The zero field at the back of a depleted oxide channel: comments in the margin

Threshold of a uniformly doped n-type film with one gate:

V_T0 = V_FB − qNt [1/C_ox + t/(2ε_s)]   (1)

N is the density of ionised donors, t the film thickness, ε_s the film permittivity, C_ox the gate capacitance per area, V_FB the gate flat-band voltage and q the positive elementary charge. The comments follow one premise of (1), the zero field at the surface away from the gate, and derive what replaces it when another conductor faces that surface.

Beside “the film is fully depleted”

This phrase has to become a condition on the potential. Source and drain are both held at 0 V, and the potential ψ is measured from the neutral film, so ψ = 0 wherever the film is neutral. In the depletion approximation there are no electrons where ψ < 0, and the donors there stand uncompensated.

Threshold is the gate voltage at which the last neutral part has just shrunk to nothing. At that voltage the whole film carries the charge density qN, and the highest value of ψ in it is zero:

max ψ = 0   (2)

Condition (2) concerns the maximum of ψ, wherever it lies. Putting ψ = 0 at the back surface is a further step, which needs the field there.

Beside “integrate Poisson's equation”

Let x run from the gate interface, x = 0, to the back surface, x = t. The field E = −dψ/dx is positive when it points away from the gate. Poisson's equation is dE/dx = qN/ε_s. With the back-surface field E_b kept as the constant of integration,

E(x) = E_b − qN(t − x)/ε_s   (3)

A second integration gives the potential at the gate interface:

ψ(0) = ψ(t) + E_b t − qNt²/(2ε_s)   (4)

The voltage across the gate dielectric, counted from flat band, is ε_s E(0)/C_ox. Hence

V_G = V_FB + ψ(0) + ε_s E(0)/C_ox   (5)

Inserting (3) and (4) in (5) gives

V_G = V_T0 + ψ(t) + ε_s E_b (1/C_ox + t/ε_s)   (6)

Beside “zero field at the back surface”

The premise E_b = 0 does two jobs.

First, it removes the last term of (6). That term has two parts: E_b changes the charge on the gate, which gives the part with 1/C_ox, and it tilts the potential across the film, which gives the part with t/ε_s.

Second, it fixes the place of the maximum. With E_b = 0, equation (3) makes E negative for every x < t, so ψ rises all the way to the back surface. Condition (2) then reads ψ(t) = 0, and (6) becomes V_G = V_T0, which is (1).

Dropping the premise therefore calls for two repairs: a value for E_b and a new search for the maximum.

Beside “single-gated”

Let a metal line at voltage V_B cover the back surface, separated from it by a dielectric of capacitance C_b per area. Take the line to be as wide and as long as the channel, so that the problem stays one-dimensional. Let V_FB,b be the line voltage that leaves the film flat when V_G = V_FB. Fixed charge at the interfaces is contained in the two flat-band voltages. The variable that matters is

V = V_B − V_FB,b

Continuity of displacement at the back surface of the depleted film gives

ε_s E_b = C_b [ψ(t) − V]   (7)

At threshold with ψ(t) = 0, the field E_b vanishes when V = 0. The premise of (1) is thus a statement about the voltage of the line. A grounded line fulfils it if V_FB,b = 0.

Define the dimensionless coupling

γ = C_b (1/C_ox + t/ε_s)   (8)

Equations (6) and (7) then combine to

V_G = V_T0 − γV + (1 + γ) ψ(t)   (9)

Beside “the threshold shifts with the line voltage”: V ≥ 0

Try ψ(t) = 0. Equation (7) gives ε_s E_b = −C_b V, which is zero or negative. By (3) the field is negative for every x < t, so ψ rises toward the back surface and has its maximum there. The trial satisfies (2), and (9) yields

V_T = V_T0 − γV   for V ≥ 0   (10)

This is the first correction. Under the stated premises it has no higher terms on this side. A positive line voltage moves the threshold down, since the gate must also expel the electrons which the line holds at the back surface.

Beside “why t/ε_s here, when (1) has t/(2ε_s)?”

A positive charge per area at depth x, whose field lines end on the gate, lowers the required gate voltage by that charge times 1/C_ox + x/ε_s. The donors are spread from x = 0 to x = t, so their mean depth is t/2:

∫₀ᵗ qN (1/C_ox + x/ε_s) dx = qNt [1/C_ox + t/(2ε_s)]

The charge C_b V on the line sends its field lines through the whole film. It counts with the full depth t. This gives γV again and confirms the factor in (8).

Beside “the same formula with the sign reversed”: V < 0

Now the line repels electrons, and the trial ψ(t) = 0 fails. It would make E_b positive, so ψ would fall toward the back surface and exceed zero just inside it. Electrons would remain there, and (2) would be violated.

Let the maximum lie at x = t − d. The donors in the back layer of thickness d send their field lines to the line, and those in the front layer send theirs to the gate. At the boundary between the layers both ψ and E vanish. For the back layer, the potential drops in film and dielectric add up to |V|:

qNd/C_b + qNd²/(2ε_s) = |V|   (11)

The positive root is

d = (ε_s/C_b) { √[1 + 2C_b²|V|/(qNε_s)] − 1 }   (12)

The front layer is a film of thickness t − d with zero field at its own back edge. Equation (1) applies to it as it stands:

V_T = V_FB − qN(t − d) [1/C_ox + (t − d)/(2ε_s)]   for V < 0 and d ≤ t   (13)

At d = t the threshold reaches V_FB, and the last electrons sit at the gate interface.

Beside “to first order”

Subtracting (1) from (13) gives

V_T − V_T0 = qNd (1/C_ox + t/ε_s) − qNd²/(2ε_s)

Equation (11) replaces qNd by C_b [|V| − qNd²/(2ε_s)]:

V_T − V_T0 = γ|V| − (1 + γ) qNd²/(2ε_s)   (14)

To lowest order d = C_b|V|/(qN), so

V_T − V_T0 = γ|V| − (1 + γ) C_b²V²/(2qNε_s) + terms of order |V|³   (15)

The first term equals −γV, as in (10). The threshold and its slope with respect to V are therefore continuous at V = 0, while the second derivative jumps. The quadratic term comes from the retreat of the last electrons into the film, and it makes the shift smaller than γ|V|.

Beside “a linear and a quadratic thickness term”

Suppose t is varied while N, V, V_FB and both dielectrics stay fixed. For V ≥ 0, (10) can be sorted by powers of t:

constant term: V_FB − C_b V/C_ox
coefficient of t: −qN/C_ox − C_b V/ε_s
coefficient of t²: −qN/(2ε_s)

The quadratic coefficient keeps its value. The other two do not. Reading the linear coefficient as −qN_app/C_ox gives an apparent donor density

N_app = N + C_ox C_b V/(qε_s)   (16)

A disagreement between the density from the linear term and that from the quadratic term is, within this model, a measure of V.

Beside “7 nm InWO on 10 nm HfO2”

The gate lies below the 10 nm HfO2, so the back surface is the top of the 7 nm InWO film, and the line runs above it. The following parameters are assumed, and the results belong to this model:

donor density N = 5 × 10¹⁸ cm⁻³
relative permittivity of the film: 10
relative permittivity of the gate dielectric: 20
dielectric under the line: thickness 100 nm, relative permittivity 4
line voltage counted from flat band: V = +1 V or −1 V

With t_b for the thickness under the line, t_ox for that of the gate dielectric, and κ_b, κ_ox and κ_s for the relative permittivities, (8) becomes

γ = (κ_b/t_b)(t_ox/κ_ox + t/κ_s) = 0.0480

The film contributes 58.3 % of the bracket and the gate dielectric the rest. Thresholds relative to V_FB are:

V = +1 V: V_T − V_FB = -0.5863 V
V = 0: V_T − V_FB = -0.5383 V
V = −1 V: V_T − V_FB = -0.4913 V

The positive line voltage lowers the threshold by 48 mV, which is 8.92 % of the depletion voltage |V_T0 − V_FB|. The negative one raises it by 47.1 mV. A line that switches between the two values moves the threshold by 95.1 mV in total.

On the negative side the last electrons lie d = 0.442 nm below the top surface. The quadratic term of (15) is −0.927 mV, less than a twentieth of the shift, so the linear term carries the correction here. The condition d ≤ t holds up to |V| = 16.1 V.

The threshold relative to the gate flat-band voltage, V_T − V_FB, is plotted against the line voltage V, with N = 5 × 10¹⁸ cm⁻³, t = 7 nm, t_ox = 10 nm, t_b = 100 nm and the permittivities listed above held fixed. For V ≥ 0 the full result coincides with the straight line V_T0 − γV. For V < 0 it leaves that line with the same slope, bends below it and approaches V_FB toward the left edge, where the last electrons near the gate interface.

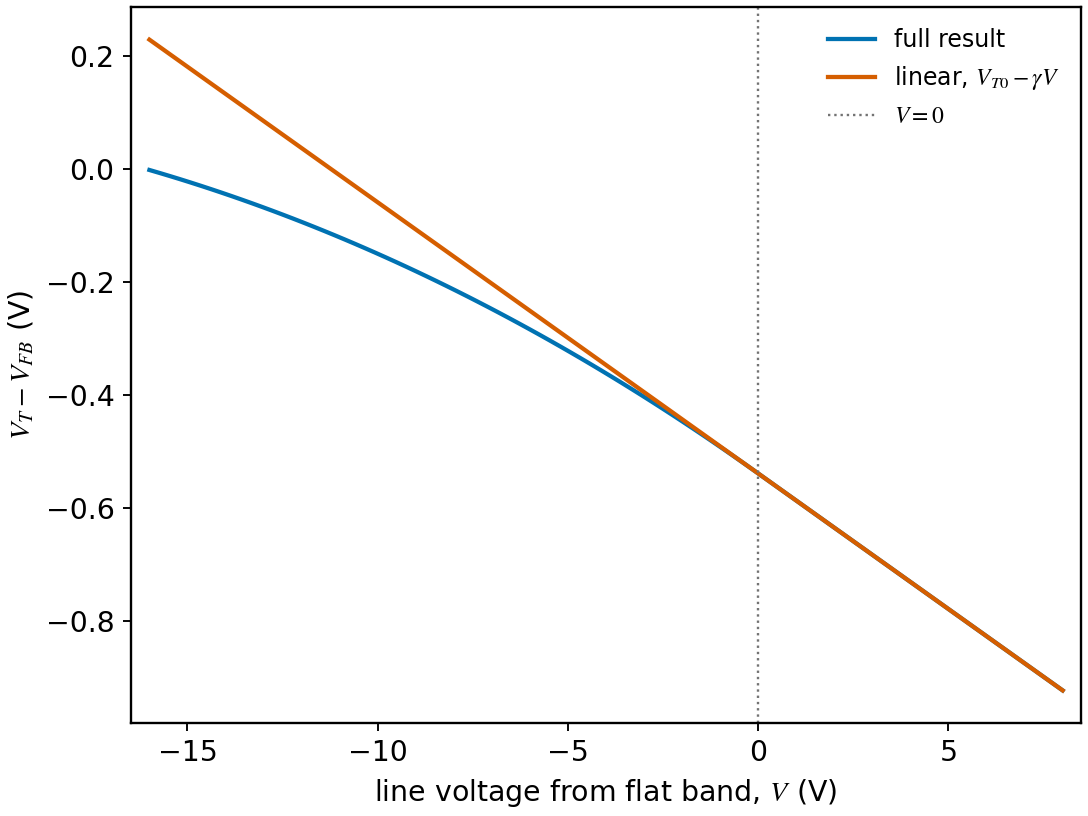

For a thickness series at V = +1 V, equation (16) gives N_app = 5.44 × 10¹⁸ cm⁻³ in place of the assumed N.

Beside “how far away must the line be?”

Since γ is proportional to 1/t_b, doubling the dielectric thickness under the line halves the linear shift. Let the permitted shift be 20 mV at |V| = 1 V. Equation (10) then requires

t_b ≥ κ_b (t_ox/κ_ox + t/κ_s) |V| / (permitted shift) = 240 nm

By (14) the shift for negative V is smaller than γ|V|, so the same distance covers both signs. The donor density does not enter this bound: N sets the depletion voltage in (1), while the linear response to the line depends on the dielectrics and the film thickness.